# Resistor-network limit of giant magnetoresistance

## Statement

A spin valve consists of two identical magnetic layers separated by a non-magnetic spacer, with current flowing perpendicular to the layers. Each magnet offers the resistance $r$ to majority-spin electrons and $ar$ to minority-spin electrons, with $r>0$ and $a>0$. If the spacer has zero resistance, no electron changes its spin between the two outer ends of the stack, and the two spin channels are joined at those ends, then

$$
R_P=\frac{2a}{1+a}\,r,\qquad R_{AP}=\frac{1+a}{2}\,r,\qquad 
\boxed{\frac{R_{AP}-R_P}{R_P}=\frac{(1-a)^2}{4a}}
$$

Here $R_P$ is the resistance with parallel magnetisations and $R_{AP}$ the resistance with antiparallel magnetisations.

## Conventions

- "Majority" and "minority" refer to the magnetisation of the layer in which the electron moves. "Up" and "down" refer to one fixed axis, along which both magnetisations lie. Reversing a magnet therefore exchanges its up and down resistances.
- In the parallel state both magnets have up as their majority spin. In the antiparallel state up is the majority spin in the left magnet and the minority spin in the right one.
- $V_\uparrow$ and $V_\downarrow$ are the electrochemical potentials of the two channels, divided by the electron charge $-e$. They are measured in volts, and positive current flows towards lower $V$.
- $I_\uparrow$ and $I_\downarrow$ are the channel currents, positive from left to right, and $I=I_\uparrow+I_\downarrow$ is the total current. The left and right ends have the potentials $V_L$ and $V_R$, so that $R=(V_L-V_R)/I$.

## Values for a model pillar

Take a model pillar of the Co/Cu/Co kind at 4 K, with a diameter of 100 nm and magnets 10 nm thick. The majority and minority channel resistivities are assumed to be 100 Ω nm and 300 Ω nm at that temperature. The results belong to this model. Each channel resistance of a magnet is its resistivity times the thickness, divided by the cross-section of the pillar.

| Quantity | Value |
|---|---|
| majority resistance $r$ of one magnet | 0.127 Ω |
| minority resistance $ar$ of one magnet | 0.382 Ω |
| ratio $a$ | 3 |
| $R_P$ | 0.191 Ω |
| $R_{AP}$ | 0.255 Ω |
| $(R_{AP}-R_P)/R_P$ | 0.333 |

## First derivation: series and parallel resistances

Without spin flips, the current in each channel is the same at every point between the outer ends. The voltage drops of the two magnets therefore add within each channel, and so do the resistances. The spacer adds nothing. It also does not connect the channels to each other, because such a connection would require spin flips.

**Parallel state.** An up electron is a majority electron in both magnets, and a down electron is a minority electron in both:

$$
R_\uparrow=r+r=2r,\qquad R_\downarrow=ar+ar=2ar .
$$

The channels share their end potentials, so they are connected in parallel:

$$
R_P=\frac{R_\uparrow R_\downarrow}{R_\uparrow+R_\downarrow}
=\frac{4ar^2}{2r(1+a)}=\frac{2a}{1+a}\,r .
$$

**Antiparallel state.** Each electron is a majority electron in one magnet and a minority electron in the other:

$$
R_\uparrow=r+ar,\qquad R_\downarrow=ar+r .
$$

Two equal resistances in parallel give half of either one:

$$
R_{AP}=\frac{1+a}{2}\,r .
$$

**Ratio.** Division gives

$$
\frac{R_{AP}}{R_P}=\frac{(1+a)^2}{4a},
$$

and subtracting 1 gives

$$
\frac{R_{AP}-R_P}{R_P}=\frac{(1+a)^2-4a}{4a}=\frac{(1-a)^2}{4a}.\qquad\blacksquare
$$

## Second derivation: spin diffusion with flips, then the limit

This route starts with spin flips present, solves for the potentials inside the magnets, and removes the flips at the end.

**Equations.** Let the left magnet occupy $-t<x<0$ and the right magnet $0<x<t$. The spacer is reduced to the plane $x=0$, across which $V_\uparrow$, $V_\downarrow$, $I_\uparrow$ and $I_\downarrow$ are continuous. Let $p=r/t$ and $q=ar/t$ be the majority and minority resistances per unit length. Where up is the majority spin, Ohm's law reads

$$
\frac{dV_\uparrow}{dx}=-p\,I_\uparrow,\qquad \frac{dV_\downarrow}{dx}=-q\,I_\downarrow ,
$$

and where up is the minority spin, $p$ and $q$ change places. Spin flips carry current from the channel of higher potential to the other, with a conductance $g$ per unit length:

$$
\frac{dI_\uparrow}{dx}=-g\Delta,\qquad \frac{dI_\downarrow}{dx}=+g\Delta,\qquad \Delta=V_\uparrow-V_\downarrow .
$$

The total current $I$ is thus independent of $x$. Differentiating $\Delta$ twice gives, in either magnet and for either orientation,

$$
\frac{d^2\Delta}{dx^2}=\frac{\Delta}{\ell^2},\qquad \frac{1}{\ell^2}=g\,(p+q),
$$

where $\ell$ is the spin-diffusion length. Since the channels are joined at the ends, $\Delta(-t)=\Delta(t)=0$.

**Parallel state.** The same $p$ and $q$ apply to the same channels on both sides. Continuity of the currents then makes $d\Delta/dx=-pI_\uparrow+qI_\downarrow$ continuous at $x=0$. The solution that vanishes at $-t$ is $C\sinh[(x+t)/\ell]$ throughout the stack, and it vanishes at $t$ only if $C=0$. Hence $\Delta=0$ everywhere, and $pI_\uparrow=qI_\downarrow$. With $I_\uparrow+I_\downarrow=I$ this gives $I_\uparrow=qI/(p+q)$, so that

$$
R_P=\frac{2t\,p\,I_\uparrow}{I}=\frac{2pqt}{p+q}=\frac{2a}{1+a}\,r .
$$

This holds for every $\ell$.

**Antiparallel state.** The solution that vanishes at both ends and is continuous at the centre is

$$
\Delta(x)=A\sinh\frac{t-|x|}{\ell}.
$$

Ohm's law on the two sides, with $I_\downarrow=I-I_\uparrow$, gives

$$
\frac{d\Delta}{dx}=qI-(p+q)I_\uparrow\quad(x<0),\qquad
\frac{d\Delta}{dx}=pI-(p+q)I_\uparrow\quad(x>0).
$$

Since $I_\uparrow$ is continuous at $x=0$, subtracting the right-hand slope from the left-hand slope there yields

$$
\frac{2A}{\ell}\cosh\frac{t}{\ell}=(q-p)I .
$$

The potential difference between the channels at the spacer is therefore

$$
\Delta(0)=A\sinh\frac{t}{\ell}=\frac{(q-p)\,\ell I}{2}\tanh\frac{t}{\ell}.
$$

The total voltage follows by integrating Ohm's law along the up channel, whose resistance per unit length is $p$ on the left and $q$ on the right:

$$
V_L-V_R=\int_{-t}^{0}p\,I_\uparrow\,dx+\int_{0}^{t}q\,I_\uparrow\,dx .
$$

Solving the two slope equations for $I_\uparrow$ and inserting the results gives

$$
V_L-V_R=\frac{p\,[\,qtI-\Delta(0)\,]+q\,[\,ptI+\Delta(0)\,]}{p+q}
=\frac{2pqt}{p+q}\,I+\frac{q-p}{p+q}\,\Delta(0).
$$

The first term is $R_PI$. Dividing the second by $I$ and inserting $\Delta(0)$, $p=r/t$ and $q=ar/t$ gives, with $\lambda=t/\ell$,

$$
R_{AP}-R_P=\frac{(q-p)^2}{p+q}\,\frac{\ell}{2}\tanh\frac{t}{\ell}
=\frac{(1-a)^2}{2(1+a)}\,r\,\frac{\tanh\lambda}{\lambda}.
$$

Division by $R_P$ yields the ratio with spin flips:

$$
\frac{R_{AP}-R_P}{R_P}=\frac{(1-a)^2}{4a}\,\frac{\tanh\lambda}{\lambda}.
$$

**Limit.** Let $g\to0$ at fixed $p$, $q$ and $t$. Then $\ell\to\infty$, $\lambda\to0$ and $\tanh\lambda/\lambda\to1$, which leaves

$$
\frac{R_{AP}-R_P}{R_P}=\frac{(1-a)^2}{4a}.\qquad\blacksquare
$$

**Effect of flips in the model pillar.** For small $\lambda$ the additional factor is $1-\lambda^2/3$ to second order. With an assumed spin-diffusion length of 40 nm in the magnets, $\lambda=$ 0.250 and the full factor is 0.9797. The ratio falls from 0.3333 to 0.3266.

## Consequences

The ratio vanishes for $a=1$ and is positive for every other $a>0$. It is unchanged when $a$ is replaced by $1/a$, so its value $G$ does not reveal which spin channel has the larger resistance. Solving $(1-a)^2=4aG$ for the root with $a\ge1$ gives

$$
a=1+2G+2\sqrt{G(1+G)} .
$$

The other root is the reciprocal of this one. In terms of the resistance asymmetry $\beta=(a-1)/(a+1)$,

$$
\frac{R_{AP}-R_P}{R_P}=\frac{\beta^2}{1-\beta^2},\qquad
\frac{R_{AP}-R_P}{R_{AP}}=\beta^2 .
$$

The choice of denominator must therefore be stated with any quoted ratio.

Both ratios vanish at $a=1$ and rise symmetrically on either side, but the one divided by $R_P$ climbs far above the other, which stays below 1. They are plotted without spin flips against $a$ on a logarithmic axis, where $a$ and $1/a$ lie at equal distances from $a=1$.

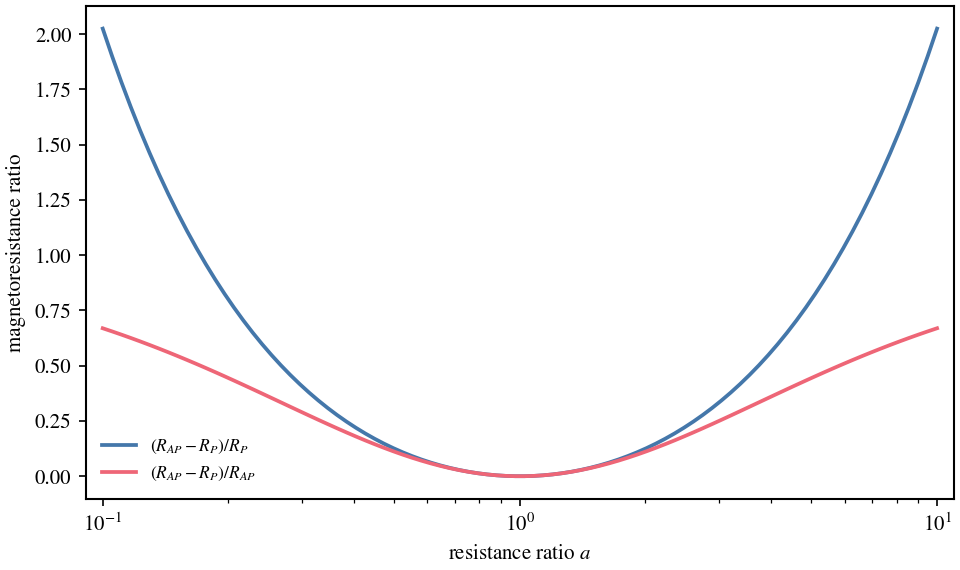

## What each route assumes

**Both routes** assume:

- linear response, with two spin channels that each obey Ohm's law;
- collinear magnetisations, and identical magnets whose majority and minority resistances do not depend on the orientation of the other magnet;
- a spacer with zero resistance and no spin flips;
- equal up and down potentials at each outer end, and no resistance beyond those ends.

**The series–parallel route** further assumes from the outset that there are no spin flips in the magnets or at their interfaces. It needs no assumption about how the resistance is distributed within a magnet. The current of a channel is constant along the stack, so the total $r$ or $ar$ determines the voltage drop, and spin-dependent interface resistances can be included in these totals.

**The diffusion route** assumes local Ohm's laws with constant $p$ and $q$ inside each magnet, a constant flip conductance $g$ proportional to the potential difference of the channels, and interfaces without resistance or spin flips. It allows flips inside the magnets until the last step, where $t/\ell\to0$ gives the resistor-network result.